# Nuclear shielding of Li²⁺ in an electric field

## Problem

A Li²⁺ ion (nuclear charge number $Z$ = 3) in its 1s state is placed in a uniform electric field $\mathcal E$ along $z$ and a weak static magnetic field $\mathbf B$. Treat it as one nonrelativistic electron, without spin, bound to a fixed point nucleus with magnetic moment $\boldsymbol\mu$. Use perturbation theory through second order in $\mathcal E$ and leave out ionisation. The shielding tensor $\sigma_{ab}$ is defined by the part of the energy that is bilinear in $\boldsymbol\mu$ and $\mathbf B$:

$$W_{\mu B}=-\boldsymbol\mu\cdot\mathbf B+\sum_{a,b}\mu_a\,\sigma_{ab}\,B_b .$$

**(a)** Show that the shielding has no term linear in $\mathcal E$.

**(b)** Derive $\sigma_\parallel=\sigma_{zz}$, $\sigma_\perp=\sigma_{xx}$ and the isotropic mean for general $Z$. Separate the diamagnetic and paramagnetic parts.

**(c)** A linearly polarised laser wave has the amplitude $\mathcal E_0$ = 20 V/nm. Represent it by its electric field alone, $\mathcal E_0\cos\omega t$, and take the state to follow this field adiabatically. Find the zero-field shielding of Li²⁺ and its changes at a crest of the wave. Find also the change of the mean shielding in an instantaneous trap field $\mathcal E_{\rm t}$ = 1000 V/cm.

**(d)** The magnetic field is set so that the Zeeman frequency of the bare nucleus is $\nu_0$ = 100 MHz. Find the cycle-averaged shift that the laser causes in the shielded frequency $\nu=\nu_0(1-\sigma_{aa})$, for $\mathbf B$ parallel and perpendicular to the polarisation.

## Solution

### Shielding as a mixed second derivative

We start in SI units, with electron charge $-e$ and mass $m$, and put the gauge origin at the nucleus:

$$\mathbf A=\tfrac12\,\mathbf B\times\mathbf r+\frac{\mu_0}{4\pi}\frac{\boldsymbol\mu\times\mathbf r}{r^3}.$$

Expanding $(\mathbf p+e\mathbf A)^2/2m$ gives the terms linear in $\mathbf B$, linear in $\boldsymbol\mu$, and bilinear:

$$H_B=\frac{e}{2m}\,\mathbf B\cdot\mathbf L,\qquad H_\mu=\frac{\mu_0e}{4\pi m}\frac{\boldsymbol\mu\cdot\mathbf L}{r^3},\qquad H_{\mu B}=\frac{\mu_0e^2}{8\pi m}\frac{(\boldsymbol\mu\cdot\mathbf B)r^2-(\boldsymbol\mu\cdot\mathbf r)(\mathbf B\cdot\mathbf r)}{r^3}.$$

From here on, lengths are measured in $a_0/Z$, energies in $Z^2E_h$ and angular momenta in $\hbar$, where $a_0$ is the Bohr radius and $E_h$ the hartree. Without magnetic terms the Hamiltonian is

$$H=H_0+Fz,\qquad H_0=-\tfrac12\nabla^2-\frac1r,\qquad F=\frac{\mathcal E}{Z^3\mathcal E_a},\qquad \mathcal E_a=\frac{E_h}{ea_0}.$$

Let $\Psi$ be its normalised perturbed 1s state, with energy $W$. The diamagnetic part of the shielding is the first-order energy of $H_{\mu B}$. The paramagnetic part is the second-order cross term of $H_B$ and $H_\mu$. With $\mu_0e^2/4\pi m=\alpha^2a_0$ and $\hbar^2/m=E_ha_0^2$, where $\alpha$ is the fine-structure constant,

$$\sigma^{\rm d}_{aa}=\frac{\alpha^2Z}{2}\left\langle\Psi\left|\frac{r^2-r_a^2}{r^3}\right|\Psi\right\rangle,\qquad \sigma^{\rm p}_{aa}=-\alpha^2Z\,\mathrm{Re}\left\langle \frac{L_a\Psi}{r^3}\right|G\left|L_a\Psi\right\rangle. \tag{1}$$

Here $G$ is the inverse of $H-W$ on the states orthogonal to $\Psi$. Both parts are dimensionless.

### (a) Symmetry

The inversion $\mathbf r\to-\mathbf r$ turns $H(F)$ into $H(-F)$ and leaves $H_B$, $H_\mu$ and $H_{\mu B}$ unchanged. Hence $\sigma_{ab}(F)=\sigma_{ab}(-F)$, and the linear shielding polarisability $\partial\sigma_{ab}/\partial\mathcal E$ vanishes at zero field. Rotations about $z$ and reflections in planes containing $z$ make the tensor diagonal, with $\sigma_{xx}=\sigma_{yy}$.

### (b) The terms of second order

**Wave function.** Write $\Psi\propto\psi_0(1+Ff_1+F^2f_2)$ with $\psi_0=e^{-r}/\sqrt\pi$, and $W=-\tfrac12+F^2W_2$. The first-order energy vanishes by parity. Averages over $\psi_0^2$ carry the index 0, and $\langle r^n\rangle_0=(n+2)!/2^{n+1}$.

For any function $f$,

$$(H_0+\tfrac12)(f\psi_0)=\psi_0\,Df,\qquad D=-\tfrac12\nabla^2+\frac{\partial}{\partial r}.$$

With the Legendre polynomials $P_l(\cos\theta)$,

$$D\,(r^nP_l)=\Big\{n\,r^{n-1}-\tfrac12\big[n(n+1)-l(l+1)\big]r^{n-2}\Big\}P_l. \tag{2}$$

The first-order equation is $Df_1=-r\cos\theta$. By (2) its solution is

$$f_1=-u\cos\theta,\qquad u=r+\tfrac12r^2,$$

so that $W_2=\langle zf_1\rangle_0=-\tfrac13\left(3+\tfrac{15}{4}\right)=-\tfrac94$.

The second-order equation is

$$Df_2=W_2-zf_1=-\tfrac94+\left(r^2+\tfrac12r^3\right)\left(\tfrac13+\tfrac23P_2\right).$$

Matching powers of $r$ with (2), separately for $l=0$ and $l=2$, gives

$$f_2=\frac{18r^2+6r^3+r^4}{24}+\frac{15r^2+10r^3+2r^4}{24}\,P_2 .$$

An additive constant in $f_2$ cancels on normalisation and is set to zero.

**Density.** Through second order,

$$\Psi^2=\psi_0^2\left[1+2Ff_1+F^2(g_0+g_2P_2-N)\right],$$

where $g_0+g_2P_2=f_1^2+2f_2$, that is,

$$g_0=\tfrac{11}{6}r^2+\tfrac56r^3+\tfrac16r^4,\qquad g_2=\tfrac{23}{12}r^2+\tfrac32r^3+\tfrac13r^4 .$$

Normalisation requires $N=\langle g_0\rangle_0=\tfrac{31}{2}$. The term $2Ff_1$ is odd and drops out of the averages of even operators. Since the angular mean of $P_2^2$ is $\tfrac15$,

$$\left\langle\frac1r\right\rangle=1+F^2\left(\left\langle\frac{g_0}{r}\right\rangle_0-N\right)=1+F^2\left(\frac{13}{2}-\frac{31}{2}\right)=1-9F^2,$$

$$\left\langle\frac{P_2}{r}\right\rangle=\frac{F^2}{5}\left\langle\frac{g_2}{r}\right\rangle_0=\frac{F^2}{5}\left(\frac{23}{8}+\frac92+\frac52\right)=\frac{79}{40}F^2 .$$

**Diamagnetic parts.** We have $1-z^2/r^2=\tfrac23(1-P_2)$, and the azimuthal mean of $1-x^2/r^2$ is $\tfrac23\left(1+\tfrac12P_2\right)$. Equation (1) then gives

$$\sigma^{\rm d}_\parallel=\frac{\alpha^2Z}{3}\left\langle\frac{1-P_2}{r}\right\rangle=\alpha^2Z\left(\frac13-\frac{439}{120}F^2\right),$$

$$\sigma^{\rm d}_\perp=\frac{\alpha^2Z}{3}\left\langle\frac{1+\tfrac12P_2}{r}\right\rangle=\alpha^2Z\left(\frac13-\frac{641}{240}F^2\right).$$

**Paramagnetic parts.** The state is axially symmetric, so $L_z\Psi=0$ and $\sigma^{\rm p}_\parallel=0$. For the perpendicular component, $L_x\psi_0=0$ and $L_xz=-iy$ give, to first order,

$$L_x\Psi=iF\,u\,\frac yr\,\psi_0 .$$

Both vectors in $\sigma^{\rm p}_{xx}$ are therefore of order $F$, and at order $F^2$ the operator $G$ is that of the field-free ion. Put $G\,[u\,(y/r)\psi_0]=v\,(y/r)\psi_0$. The factor $y/r$ has $l=1$, so (2) applies to $D(v\,y/r)=u\,y/r$ and yields

$$v=\frac{22r+11r^2+2r^3}{12}.$$

The angular mean of $y^2/r^2$ is $\tfrac13$. Thus

$$\sigma^{\rm p}_\perp=-\frac{\alpha^2ZF^2}{3}\left\langle\frac{uv}{r^3}\right\rangle_0=-\frac{\alpha^2ZF^2}{72}\left\langle\frac{44}{r}+44+15r+2r^2\right\rangle_0=-\frac{233}{144}\,\alpha^2ZF^2 .$$

This paramagnetic part is induced by the field: it comes from the p component that the field mixes into the 1s state.

**Result.** Adding the parts, with $\tfrac{641}{240}+\tfrac{233}{144}=\tfrac{193}{45}$, and restoring $\mathcal E$ gives the Marshall–Pople formulas

$$\boxed{\;\sigma_\parallel=\alpha^2\left[\frac Z3-\frac{439}{120}\frac{(\mathcal E/\mathcal E_a)^2}{Z^5}\right],\qquad \sigma_\perp=\alpha^2\left[\frac Z3-\frac{193}{45}\frac{(\mathcal E/\mathcal E_a)^2}{Z^5}\right]\;} \tag{3}$$

The isotropic mean and the anisotropy are

$$\bar\sigma=\frac{\sigma_\parallel+2\sigma_\perp}{3}=\alpha^2\left[\frac Z3-\frac{881}{216}\frac{(\mathcal E/\mathcal E_a)^2}{Z^5}\right],\qquad \sigma_\parallel-\sigma_\perp=\frac{227}{360}\,\alpha^2\,\frac{(\mathcal E/\mathcal E_a)^2}{Z^5}. \tag{4}$$

### (c) Values for Li²⁺

At zero field the shielding is isotropic, with $\sigma_0=\alpha^2Z/3$ = **5.325 × 10⁻⁵**.

The atomic unit of field is $\mathcal E_a$ = 514.2 V/nm, so that $Z^3\mathcal E_a$ = 1.388 × 10⁴ V/nm. At a crest of the wave the expansion parameter is

$F_0$ = (20 V/nm)/(1.388 × 10⁴ V/nm) = 0.001441.

Each change $\Delta\sigma=\sigma-\sigma_0$ is a multiple of $S=\alpha^2ZF_0^2$ = 3.315 × 10⁻¹⁰:

| Quantity | Multiple of $S$ | Value at the crest |
|---|---|---|
| $\Delta\sigma_\parallel$ | $-439/120$ | −1.21 × 10⁻⁹ |
| $\Delta\sigma_\perp$, diamagnetic part | $-641/240$ | −8.85 × 10⁻¹⁰ |
| $\Delta\sigma_\perp$, paramagnetic part | $-233/144$ | −5.36 × 10⁻¹⁰ |
| $\Delta\sigma_\perp$, total | $-193/45$ | −1.42 × 10⁻⁹ |
| $\Delta\bar\sigma$ | $-881/216$ | −1.35 × 10⁻⁹ |
| $\sigma_\parallel-\sigma_\perp$ | $227/360$ | 2.09 × 10⁻¹⁰ |

The field deshields the nucleus in both directions. The paramagnetic part supplies 37.7 % of $\Delta\sigma_\perp$. It also fixes the sign of the anisotropy, because the diamagnetic parts alone would give $\sigma_\parallel<\sigma_\perp$.

Compared with $\Delta\sigma_\parallel$, the diamagnetic part of $\Delta\sigma_\perp$ falls more slowly as the field grows, but the total $\Delta\sigma_\perp$, with the paramagnetic part added, falls faster. The plot shows these changes against the crest field $\mathcal E_0$ for $Z$ = 3, with the given amplitude of 20 V/nm marked. All four curves are proportional to $\mathcal E_0^2$, so their ratios do not depend on the field at this order.

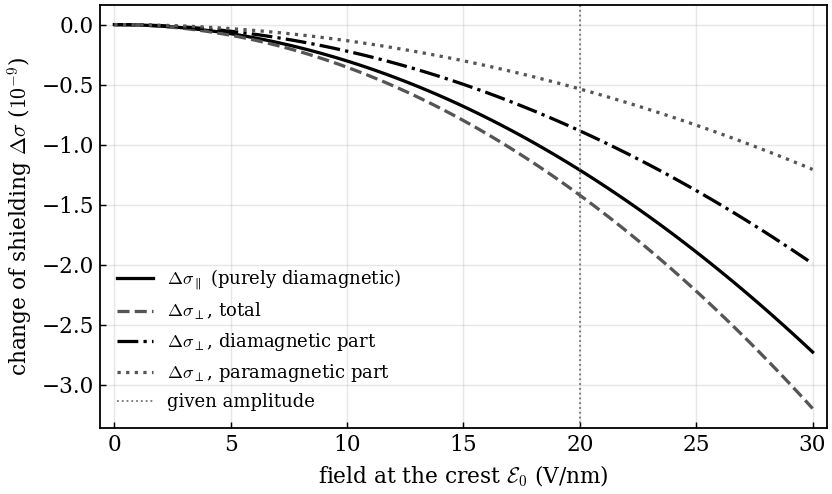

In the trap field the parameter is

$F_{\rm t}$ = (1000 V/cm)/(1.388 × 10¹¹ V/cm) = 7.20 × 10⁻⁹,

and (4) gives $\Delta\bar\sigma=-\tfrac{881}{216}\alpha^2ZF_{\rm t}^2$ = **−3.38 × 10⁻²⁰**.

### (d) Frequency shifts

Under the adiabatic premise, (3) holds at each instant. The cycle mean of $\cos^2\omega t$ is $\tfrac12$, so the mean shift is $\Delta\nu=-\tfrac12\nu_0\,\Delta\sigma$, with $\Delta\sigma$ taken at the crest.

For $\mathbf B$ parallel to the polarisation,

$\Delta\nu_\parallel$ = ½ × 100 MHz × 1.21 × 10⁻⁹ = **0.0606 Hz**.

For $\mathbf B$ perpendicular to the polarisation,

$\Delta\nu_\perp$ = ½ × 100 MHz × 1.42 × 10⁻⁹ = **0.0711 Hz**.

Both shifts are upward. Turning the polarisation from parallel to perpendicular raises the frequency by $\tfrac12\nu_0(\sigma_\parallel-\sigma_\perp)$ = 0.0105 Hz.